# Bilayer curvature and the first correction to Stoney's formula

## Statement

A film of thickness $h_f$ and biaxial modulus $M_f$ is bonded to a substrate of thickness $h_s$ and biaxial modulus $M_s$. Write

$$h=\frac{h_f}{h_s},\qquad m=\frac{M_f}{M_s},\qquad \Delta=1+4mh+6mh^2+4mh^3+m^2h^4 .$$

If the film has the misfit strain $e$ and no external load acts, the curvature of the bilayer is

$$\boxed{\;\kappa=\frac{6\,e\,m\,h}{h_s}\,\frac{1+h}{\Delta}\;}\tag{1}$$

Stoney's formula, evaluated with the misfit stress $M_f e$, reads

$$\kappa_S=\frac{6\,M_f e\,h_f}{M_s h_s^2}=\frac{6\,e\,m\,h}{h_s}.\tag{2}$$

The ratio of the two, and its expansion for small $h$ at fixed $m$, are

$$\boxed{\;\frac{\kappa}{\kappa_S}=\frac{1+h}{\Delta}=1+(1-4m)h+O(h^2)\;}\tag{3}$$

Equation (1) holds for any thickness ratio under the premises below; no expansion in $h$ enters it.

## Conventions and premises

**Misfit strain.** $e$ is the elastic strain that the film would have if it were bonded to a flat, undeformed substrate. It is equal in all in-plane directions and uniform through the film. A positive $e$ means a film in tension.

**Coordinate and curvature.** $z$ is measured from the interface. The film fills $0<z<h_f$ and the substrate fills $-h_s<z<0$. The curvature $\kappa$ is positive when the film side is concave.

**Deformation.** Strains and slopes are small, and terms quadratic in the slope are dropped. The layers are uniform and do not slip. Normals to the interface stay straight and normal, and the curvature is the same in all in-plane directions. The region considered is far from the edges. The in-plane strain, measured from the stress-free substrate, is then

$$\varepsilon(z)=\varepsilon_i-\kappa z,\tag{4}$$

where $\varepsilon_i$ is its value at the interface. The elastic strain is $\varepsilon(z)$ in the substrate and $e+\varepsilon(z)$ in the film.

**Elasticity.** Each layer is linearly elastic, responds to equal biaxial strain with equal biaxial stress, and carries no stress along $z$. The biaxial modulus $M$ is the ratio of this stress to the elastic strain.

For a hexagonal crystal, or a trigonal one such as sapphire, with its $c$ axis along $z$, $M$ follows from the elastic constants. Let the elastic in-plane strain be $\epsilon$ and the strain along $z$ be $\epsilon_3$. Zero normal stress requires $2C_{13}\epsilon+C_{33}\epsilon_3=0$. The in-plane stress is $(C_{11}+C_{12})\epsilon+C_{13}\epsilon_3$, so

$$M=C_{11}+C_{12}-\frac{2C_{13}^2}{C_{33}}.\tag{5}$$

The trigonal constant $C_{14}$ multiplies either a shear strain or the difference of the two in-plane normal strains. Both vanish here, so $C_{14}$ drops out.

## Worked case: 5 µm GaN on 430 µm sapphire

The substrate is $c$-plane sapphire. The compiled values are $C_{11}=$ 497.4 GPa (Liu 2023) and $C_{12}=$ 162.8 GPa, $C_{13}=$ 116 GPa, $C_{33}=$ 500.9 GPa (Oses 2018). Equation (5) gives $M_s=$ 606.5 GPa.

The film is a model of GaN with an assumed biaxial modulus $M_f=$ 450 GPa and an assumed tensile misfit strain $e=$ 0.0002. The curvatures and stresses below are therefore those of the model. The ratios are $h=$ 0.01163 and $m=$ 0.7420.

| Quantity | Value |
|---|---|
| Stoney curvature, equation (2) | 0.024078 m⁻¹ |
| Bilayer curvature, equation (1) | 0.023531 m⁻¹ |
| Radius of curvature $1/\kappa$ | 42.50 m |
| Relative deviation $\kappa/\kappa_S-1$ | −2.269 % |
| First-order deviation $(1-4m)h$ | −2.288 % |

For the same substrate and film modulus, other film thicknesses give:

| $h_f$ (µm) | $h$ | $\kappa/\kappa_S$, closed form | $1+(1-4m)h$ |
|---|---|---|---|
| 5 | 0.01163 | 0.97731 | 0.97712 |
| 20 | 0.04651 | 0.91161 | 0.90847 |
| 50 | 0.1163 | 0.79164 | 0.77116 |

The ratio $\kappa/\kappa_S$ does not contain $e$, so the second table is independent of the assumed misfit strain.

How far can the first-order correction replace the closed form as the film becomes thicker? The plot shows both forms of $\kappa/\kappa_S$ against $h_f$, with $h_s=$ 430 µm, $M_s=$ 606.5 GPa and $M_f=$ 450 GPa held fixed. They start together with the same slope, but the straight line then drops below the closed form, and the gap widens with thickness.

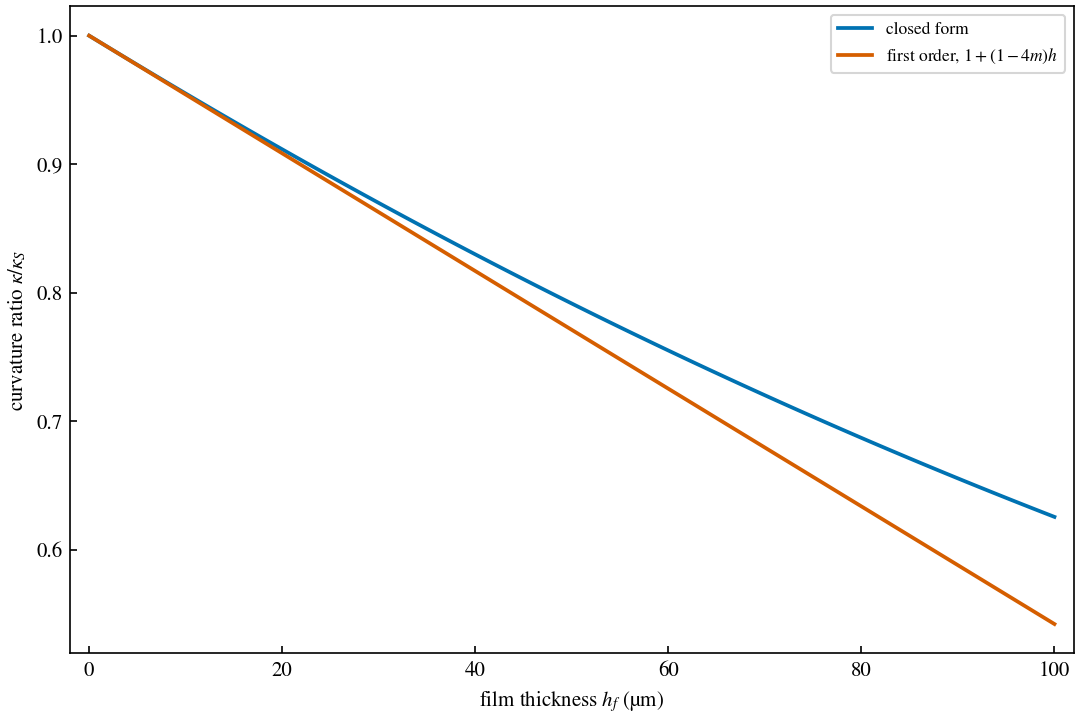

## First derivation: balance of forces and moments

Treat film and substrate as two plates joined at the interface. Let $N$ be the tensile force per unit width in the film. No external force acts, so the substrate carries $-N$.

**Compatibility.** In each layer the mean elastic strain is the elastic strain at its midplane, because the strain is linear in $z$. The film midplane lies at $z=h_f/2$ and the substrate midplane at $z=-h_s/2$. Hence

$$e+\varepsilon_i-\frac{\kappa h_f}{2}=\frac{N}{M_f h_f},\qquad \varepsilon_i+\frac{\kappa h_s}{2}=-\frac{N}{M_s h_s}.$$

Subtracting the second equation from the first removes $\varepsilon_i$:

$$N\left(\frac{1}{M_f h_f}+\frac{1}{M_s h_s}\right)=e-\frac{\kappa(h_f+h_s)}{2}.\tag{6}$$

**Moments.** The film stress is

$$\sigma_f(z)=\frac{N}{h_f}-M_f\kappa\left(z-\frac{h_f}{2}\right).$$

Its moment about the interface is

$$\int_0^{h_f}\sigma_f z\,dz=\frac{N h_f}{2}-\frac{M_f h_f^3}{12}\,\kappa .$$

In the substrate the force $-N$ acts at $z=-h_s/2$. The corresponding moment is

$$\int_{-h_s}^{0}\sigma_s z\,dz=\frac{N h_s}{2}-\frac{M_s h_s^3}{12}\,\kappa .$$

No external moment acts, so the sum vanishes:

$$\frac{N(h_f+h_s)}{2}=\frac{M_f h_f^3+M_s h_s^3}{12}\,\kappa .\tag{7}$$

**Solution.** In terms of $h$ and $m$, equation (7) becomes

$$N=\frac{M_s h_s^2\,(1+mh^3)}{6(1+h)}\,\kappa .\tag{8}$$

The bracket in equation (6) equals $(1+mh)/(mh\,M_s h_s)$. Inserting equation (8) into equation (6) gives

$$e=\kappa h_s\left[\frac{(1+mh^3)(1+mh)}{6mh(1+h)}+\frac{1+h}{2}\right]
=\kappa h_s\,\frac{(1+mh^3)(1+mh)+3mh(1+h)^2}{6mh(1+h)} .$$

Expand the two parts of the numerator:

$$(1+mh^3)(1+mh)=1+mh+mh^3+m^2h^4,$$

$$3mh(1+h)^2=3mh+6mh^2+3mh^3 .$$

Their sum is $\Delta$. Solving for $\kappa$ gives equation (1).

## Second derivation: minimum of the elastic energy

This route uses neither the force $N$ nor any balance of forces or moments. It finds $\varepsilon_i$ and $\kappa$ from the stored energy.

**Energy.** For equal biaxial elastic strain $\epsilon$ with stress $M\epsilon$ and no normal stress, the energy density is $\tfrac12(M\epsilon\cdot\epsilon+M\epsilon\cdot\epsilon)=M\epsilon^2$. Set $a=\varepsilon_i$, $k=\kappa h_s$ and $\zeta=z/h_s$. The energy per unit area, divided by $M_s h_s$, is

$$u(a,k)=m\int_0^h(e+a-k\zeta)^2\,d\zeta+\int_{-1}^0(a-k\zeta)^2\,d\zeta .$$

The integrals give

$$u=m\left[(e+a)^2h-(e+a)kh^2+\tfrac13k^2h^3\right]+a^2+ak+\tfrac13k^2 .\tag{9}$$

**Stationary point.** Setting $\partial u/\partial a=0$ and $\partial u/\partial k=0$ yields

$$2(1+mh)\,a+(1-mh^2)\,k=-2mhe,\tag{10}$$

$$(1-mh^2)\,a+\tfrac23(1+mh^3)\,k=mh^2e.\tag{11}$$

Equation (10) gives

$$a=-\frac{2mhe+(1-mh^2)k}{2(1+mh)} .$$

Put this into equation (11) and collect the terms in $k$:

$$k\left[\frac23(1+mh^3)-\frac{(1-mh^2)^2}{2(1+mh)}\right]
=mhe\left[h+\frac{1-mh^2}{1+mh}\right]=\frac{mhe(1+h)}{1+mh}.$$

Multiplication by $6(1+mh)$ leads to

$$k\left[4(1+mh)(1+mh^3)-3(1-mh^2)^2\right]=6mhe(1+h).$$

The bracket on the left is

$$4+4mh+4mh^3+4m^2h^4-3+6mh^2-3m^2h^4=\Delta .$$

Therefore $k=6mhe(1+h)/\Delta$. Division by $h_s$ gives equation (1).

**The stationary point is the minimum.** The part of $u$ quadratic in $a$ and $k$ is the integral of $(a-k\zeta)^2$ with positive weights over both layers. It vanishes only for $a=k=0$. The energy is thus strictly convex in $(a,k)$ and has one minimum. The determinant of its second derivatives is $\Delta/3$.

**Interface strain.** Inserting $k$ into the expression for $a$ gives

$$\varepsilon_i=-\frac{mhe\,(4+3h+mh^3)}{\Delta}.\tag{12}$$

By equation (4), the line $\varepsilon_i-\kappa z$ vanishes at

$$z_0=\frac{\varepsilon_i}{\kappa}=-\frac{h_s(4+3h+mh^3)}{6(1+h)} .$$

As $h\to0$, this unstrained plane of the substrate approaches a depth of $2h_s/3$ below the interface.

## The expansion and its meaning

At fixed $m$, $1/\Delta=1-4mh+(16m^2-6m)h^2+O(h^3)$. Multiplication by $1+h$ gives

$$\frac{\kappa}{\kappa_S}=1+(1-4m)h+(16m^2-10m)h^2+O(h^3).\tag{13}$$

The two parts of the first-order coefficient have separate origins. Equations (8) and (1) give the mean film stress $\bar\sigma=N/h_f$ as

$$\bar\sigma=M_f e\,\frac{1+mh^3}{\Delta}=M_f e\,(1-4mh)+O(h^2).\tag{14}$$

The term $-4mh$ is the relaxation of the film force. Equation (6), divided by $e$, reads

$$\frac{(1+mh)\,\bar\sigma}{M_f e}=1-\frac{\kappa h_s(1+h)}{2e}.$$

To first order the last term is $3mh$. Uniform contraction of the substrate thus contributes $-mh$ to the relaxation, and bending contributes $-3mh$.

The remaining term $+h$ comes from the lever arm. The film force acts at a distance $(h_f+h_s)/2$ from the substrate midplane, while Stoney's formula uses $h_s/2$.

**Which stress is inserted matters.** If Stoney's formula is evaluated with $\bar\sigma$ instead of $M_f e$, equation (8) gives

$$\frac{\kappa}{6\bar\sigma h_f/(M_s h_s^2)}=\frac{1+h}{1+mh^3}=1+h+O(h^2).\tag{15}$$

The first correction is then $+h$ for every $m$.

**Sign of the deviation.** From equation (3), $\kappa/\kappa_S<1$ is equivalent to

$$4m+6mh+4mh^2+m^2h^3>1 .$$

For $m\ge1/4$ this holds at every $h>0$, so Stoney's formula with $M_f e$ overstates the magnitude of the curvature. For $m<1/4$ it understates the magnitude for thin films. The left side grows without bound as $h$ increases, so the ratio crosses 1 at a single thickness ratio.

**Exchange of the layers.** With the original thicknesses and moduli, equation (1) is

$$\kappa=\frac{6e\,M_fM_s\,h_fh_s\,(h_f+h_s)}{M_s^2h_s^4+M_fM_s\,h_fh_s\,(4h_s^2+6h_fh_s+4h_f^2)+M_f^2h_f^4}.$$

Exchanging the names of the layers changes $e$ into $-e$ and leaves the other factors unchanged. The curvature changes sign, as it must when the opposite face defines the concave side.

## From curvature to stress

Let $\sigma_S=M_s h_s^2\kappa/(6h_f)$ be the stress that Stoney's formula assigns to a curvature $\kappa$. Equations (3) and (15) give

$$M_f e=\sigma_S\,\frac{\Delta}{1+h},\qquad \bar\sigma=\sigma_S\,\frac{1+mh^3}{1+h}.\tag{16}$$

In the expression for $\bar\sigma$, the film modulus enters first at order $h^3$. In the expression for $M_f e$, it enters at order $h$.

For the bilayer curvature of the worked case, the three stresses are:

| Stress | Value (MPa) |
|---|---|
| Stoney stress $\sigma_S$ | 87.96 |
| Misfit stress $M_f e$ | 90.00 |
| Mean film stress $\bar\sigma$ | 86.95 |

## What each route assumes

Both derivations share the premises listed above: the linear strain profile (4), a bond without slip, equal biaxial deformation, linear elasticity and zero stress along $z$. They differ in the principle that fixes $\varepsilon_i$ and $\kappa$.

**Balance of forces and moments.** This route assumes that the resultant in-plane force and the resultant moment vanish on each cross-section. It needs the relation between stress and strain, but no energy function. The misfit enters through the compatibility of the two midplane strains.

**Minimum of the energy.** This route assumes that the layers store elastic energy, that the misfit strain stays fixed during bending, and that external loads do no work. Equilibrium is identified with the minimum over $\varepsilon_i$ and $\kappa$. Vanishing force and moment are then consequences: $\partial u/\partial a=0$ states that the integral of the stress is zero, and $\partial u/\partial k=0$ states the same for its first moment.